# Two-term solubility of water in silica glass

## Statement

Consider silica glass that dissolves water in two forms: as intact molecules in cavities of the network, and as hydroxyl groups made by the reaction

$$\mathrm{H_2O} + {\equiv}\mathrm{Si{-}O{-}Si}{\equiv} \;\rightleftharpoons\; 2\,{\equiv}\mathrm{SiOH}. \tag{1}$$

Let the glass be in equilibrium with water vapour of partial pressure $p$ at temperature $T$. Under the premises listed below, and in dilute solution, the number densities of molecules and of hydroxyl groups are

$$c_m = a\,p, \qquad c_h = b\,p^{1/2}, \tag{2}$$

where $a$ and $b$ depend on temperature but not on pressure. The total dissolved water, counted as $\mathrm{H_2O}$ units per volume, is

$$c_w = a\,p + \frac{b}{2}\,p^{1/2}. \tag{3}$$

The two forms hold equal amounts of water at

$$p_* = \left(\frac{b}{2a}\right)^{2}. \tag{4}$$

Hydroxyl holds the larger share below $p_*$, and molecules hold the larger share above it.

Dilute means $ap \ll N_m$ and $bp^{1/2} \ll N_h$, where $N_m$ and $N_h$ are the number densities of sites for the two forms. Equation (4) gives the pressure of equal shares provided that $p_*$ itself lies in this range.

## Premises

1. **Equilibrium.** The temperature is uniform, and both the exchange with the gas and reaction (1) have reached equilibrium throughout the glass. The glass exchanges $\mathrm{H_2O}$ and no other species with the gas. When dry it is stoichiometric $\mathrm{SiO_2}$, with $n_{\mathrm{Si}}$ silicon atoms per volume and every oxygen atom bridging two of them.

2. **Ideal vapour.** The chemical potential per water molecule is
$$\mu = \mu^\circ(T) + k_BT\ln(p/p^\circ),$$
where $p^\circ$ is a standard pressure and $k_B$ is the Boltzmann constant.

3. **Fixed volume.** The glass is macroscopic, and its volume does not change with pressure or water content. Dissolution therefore involves no pressure–volume work on the glass.

4. **Molecular sites.** There are $N_m$ equivalent cavities per volume, each holding at most one molecule. A molecule in a given cavity adds the free energy $g_m$. Neither $N_m$ nor $g_m$ depends on composition.

5. **Hydroxyl sites.** Each silicon atom has four bonds, so there are $N_h = 4n_{\mathrm{Si}}$ bond ends per volume, each carrying a bridging oxygen or a hydroxyl group. The network rearranges so that the two groups made from one molecule separate, and all distributions of a given number of groups over the bond ends are equally probable. Apart from the entropy of this distribution, replacing one bridge by two hydroxyl groups adds the free energy $g_h$, independent of composition.

The free energies $g_m$ and $g_h$ include vibrational contributions, may depend on $T$, and share their energy zero with $\mu$. Both refer to one added $\mathrm{H_2O}$ unit, so a single hydroxyl group carries $g_h/2$.

## Derivation

### Step 1. Counting the water

A molecule contains two hydrogen atoms and a hydroxyl group contains one. The hydrogen density is thus $2c_m + c_h$, and the density of $\mathrm{H_2O}$ units is half of it:

$$c_w = c_m + \tfrac12 c_h. \tag{5}$$

The oxygen balance agrees. The dry glass has $2n_{\mathrm{Si}}$ bridges per volume, and reaction (1) removes one for every two hydroxyl groups. The oxygen density is therefore

$$\left(2n_{\mathrm{Si}} - \tfrac12 c_h\right) + c_h + c_m = 2n_{\mathrm{Si}} + c_w,$$

which is that of the dry glass plus one atom per $\mathrm{H_2O}$ unit.

### Step 2. Free energy of the solution

Define the site occupancies $x = c_m/N_m$ and $\theta = c_h/N_h$. A fraction $y$ of $M$ sites can be filled in $\binom{M}{yM}$ ways. For large $M$, Stirling's formula gives

$$\frac1M\ln\binom{M}{yM} \to -\sigma(y), \qquad \sigma(y) = y\ln y + (1-y)\ln(1-y).$$

Reaction (1) makes the number of hydroxyl groups even. This restricts the allowed values of $\theta$ to steps of $2/M$, which form a continuum in the same limit.

By premises 4 and 5 the two kinds of site are filled independently, so the numbers of arrangements multiply and the entropies add. The Helmholtz free energy per volume, measured from that of the dry glass, is

$$f = c_m g_m + \tfrac12 c_h g_h + k_BT\left[N_m\,\sigma(x) + N_h\,\sigma(\theta)\right]. \tag{6}$$

### Step 3. Equilibrium with the gas

The gas is a reservoir that fixes $T$ and $\mu$. At fixed volume the glass then minimises its grand potential per volume, which by Eq. (5) is

$$\omega = f - \mu\left(c_m + \tfrac12 c_h\right).$$

Since $\sigma'(y) = \ln[y/(1-y)]$, setting the derivatives of $\omega$ with respect to $c_m$ and $c_h$ to zero gives

$$g_m + k_BT\ln\frac{x}{1-x} = \mu, \qquad \frac{g_h}{2} + k_BT\ln\frac{\theta}{1-\theta} = \frac{\mu}{2}. \tag{7}$$

The second derivative $\sigma''(y) = 1/[y(1-y)]$ is positive, and $\omega$ has no term that couples $x$ and $\theta$. Hence $\omega$ is strictly convex, and Eq. (7) locates its unique minimum.

### Step 4. Solving for the concentrations

Introduce the standard free energies of solution $\Delta g_m = g_m - \mu^\circ$ and $\Delta g_h = g_h - \mu^\circ$. Inserting premise 2 into Eq. (7) and exponentiating yields

$$\frac{x}{1-x} = \frac{p}{p^\circ}\,e^{-\Delta g_m/k_BT}, \qquad \frac{\theta}{1-\theta} = \left(\frac{p}{p^\circ}\right)^{1/2} e^{-\Delta g_h/2k_BT}.$$

Define the coefficients

$$a = \frac{N_m}{p^\circ}\,e^{-\Delta g_m/k_BT}, \qquad b = \frac{N_h}{(p^\circ)^{1/2}}\,e^{-\Delta g_h/2k_BT}. \tag{8}$$

The two right-hand sides above then become $ap/N_m$ and $bp^{1/2}/N_h$. Solving for $x$ and $\theta$ and multiplying by the site densities gives

$$c_m = \frac{ap}{1 + ap/N_m}, \qquad c_h = \frac{bp^{1/2}}{1 + bp^{1/2}/N_h}. \tag{9}$$

### Step 5. The dilute limit

In the dilute range both denominators in Eq. (9) tend to one, which gives Eq. (2). Substitution into Eq. (5) gives Eq. (3).

The error of this step follows from rewriting Eq. (9) as $c_m = (1-x)\,ap$ and $c_h = (1-\theta)\,bp^{1/2}$. Equation (3) exceeds the total obtained from Eq. (9) by

$$x\,ap + \theta\,\frac{b}{2}\,p^{1/2}.$$

As a fraction of the value given by Eq. (3), this excess is at most the larger of $x$ and $\theta$.

Eliminating $p$ from Eq. (2) gives the law of mass action for reaction (1) inside the glass:

$$\frac{c_h^2}{c_m} = \frac{b^2}{a} = \frac{N_h^2}{N_m}\,e^{-(g_h-g_m)/k_BT}. \tag{10}$$

### Step 6. The pressure of equal shares

By Eq. (2), the ratio of water held as molecules to water held as hydroxyl is

$$r = \frac{ap}{\tfrac12 bp^{1/2}} = \frac{2a}{b}\,p^{1/2}. \tag{11}$$

This ratio increases monotonically with $p$ and equals one at $p^{1/2} = b/(2a)$. That proves Eq. (4) and the statement about which form predominates on each side of $p_*$.

It follows that $r = (p/p_*)^{1/2}$. At $p_*$ each form holds the water density

$$c_* = a\,p_* = \frac{b^2}{4a}.$$

There are then two hydroxyl groups for each molecule. Equal numbers of the two species, $c_m = c_h$, require $r = 2$ and hence $p = 4p_*$.

## Consequences

**Reduced isotherm.** In terms of $r$, Eq. (3) and the molecular share $\phi = c_m/c_w$ read

$$c_w = c_*\,(r^2 + r), \qquad \phi = \frac{r}{1+r}. \tag{12}$$

Because $d\ln r/d\ln p = 1/2$, the local pressure exponent of the solubility is

$$\nu = \frac{d\ln c_w}{d\ln p} = \frac{2r+1}{2(r+1)} = \frac{1+\phi}{2}. \tag{13}$$

It rises from $1/2$ for $p \ll p_*$, through $3/4$ at $p_*$, towards $1$ for $p \gg p_*$. The slope of a logarithmic plot of the isotherm thus determines the molecular share.

**Origin of the square root.** Suppose, in place of premise 5, that the two hydroxyl groups stayed together at the broken bridge. Each pair would be one object on $N_h/2$ sites, and the term $N_h\sigma(\theta)$ in Eq. (6) would be halved. The second condition in Eq. (7) would become $g_h + k_BT\ln[\theta/(1-\theta)] = \mu$, making the dilute hydroxyl density proportional to $p$. The square root therefore expresses the independent placement of the two groups.

**Shift of the crossover by site filling.** Keep $r = (p/p_*)^{1/2}$ as a pressure variable and impose $c_m = c_h/2$ on Eq. (9):

$$\frac{c_* r^2}{1 + c_* r^2/N_m} = \frac{c_* r}{1 + 2c_* r/N_h}.$$

Dividing by $c_* r$ and clearing the denominators gives

$$\varepsilon r^2 - r + 1 = 0, \qquad \varepsilon = c_*\left(\frac{1}{N_m} - \frac{2}{N_h}\right).$$

The root that tends to one as $\varepsilon \to 0$ is $r = 2/(1+\sqrt{1-4\varepsilon})$. The shares are then equal at

$$p_{\mathrm{eq}} = \frac{4p_*}{\left(1+\sqrt{1-4\varepsilon}\right)^2} = p_*\left[1 + 2\varepsilon + O(\varepsilon^2)\right]. \tag{14}$$

For $\varepsilon > 1/4$ there is no real root, and hydroxyl holds the larger share at every pressure.

## Numerical illustration

A bare silica optical fibre of diameter $d$ = 0.125 mm is equilibrated at 800 °C in humid gas with a water partial pressure of 4 kPa. The standard pressure is $p^\circ$ = 100 kPa. The fibre is treated as a model glass with four assumed parameters, so the results below belong to the model:

- silicon density $n_{\mathrm{Si}}$ = 2 × 10²² cm⁻³;
- cavity density $N_m$ = 2 × 10²¹ cm⁻³;
- molecular coefficient given by $a\,p^\circ$ = 10¹⁸ cm⁻³;
- hydroxyl coefficient given by $b\,(p^\circ)^{1/2}$ = 2 × 10¹⁹ cm⁻³.

By Eq. (8) these correspond at this temperature to $\Delta g_m$ = 0.703 eV and $\Delta g_h$ = 1.53 eV. Equation (4) gives $p_*$ = 10 MPa, where each form holds $c_*$ = 1.00 × 10²⁰ cm⁻³ of water.

The table follows from Eqs. (2), (3), (12) and (13), with the premises kept up to $p_*$. Its second row is the state of the fibre, and its last row is $p_*$.

| $p$ (kPa) | $c_m$ (cm⁻³) | $c_h$ (cm⁻³) | $c_w$ (cm⁻³) | $\phi$ (%) | $\nu$ |
|---|---|---|---|---|---|
| 0.1 | 1.00 × 10¹⁵ | 6.32 × 10¹⁷ | 3.17 × 10¹⁷ | 0.315 | 0.502 |
| 4 | 4.00 × 10¹⁶ | 4.00 × 10¹⁸ | 2.04 × 10¹⁸ | 1.96 | 0.510 |
| 100 | 1.00 × 10¹⁸ | 2.00 × 10¹⁹ | 1.10 × 10¹⁹ | 9.09 | 0.545 |
| 10000 | 1.00 × 10²⁰ | 2.00 × 10²⁰ | 2.00 × 10²⁰ | 50 | 0.750 |

At $p_*$ the occupancies from Eq. (9) are $x$ = 0.0476 and $\theta$ = 0.00249. With $\varepsilon$ = 0.0475, Eq. (14) moves the point of equal shares to 11.1 MPa.

At the fibre's pressure of 4 kPa the occupancies are $x$ = 2.00 × 10⁻⁵ and $\theta$ = 5.00 × 10⁻⁵, and the larger of these bounds the relative error of Eq. (3). Take the masses of $\mathrm{H_2O}$ and $\mathrm{SiO_2}$ as $m_w$ = 18 amu and $m_s$ = 60 amu. The ratio of dissolved water to dry glass by mass, $c_w m_w/(n_{\mathrm{Si}} m_s)$, is then 30.6 parts per million. The fibre holds a water mass per length of $\pi d^2 c_w m_w/4$ = 7.48 × 10⁻⁷ g/m, of which 98.0 % is bound as hydroxyl.

Which form holds the water at a given pressure, and how far can the dilute isotherm be trusted? The plot shows Eq. (3), its two terms and the total from Eq. (9) for the model glass at 800 °C, with the premises formally kept at all pressures. At the fibre's pressure both totals lie close to the hydroxyl line of slope $1/2$; above $p_*$, Eq. (3) approaches the molecular line of slope $1$, while the total from Eq. (9) falls increasingly below it as the cavities fill.

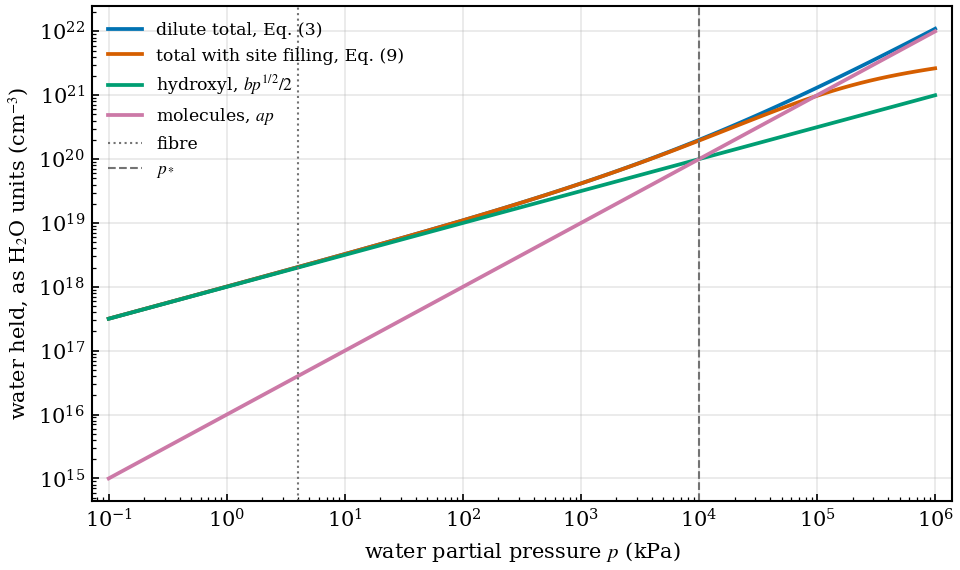

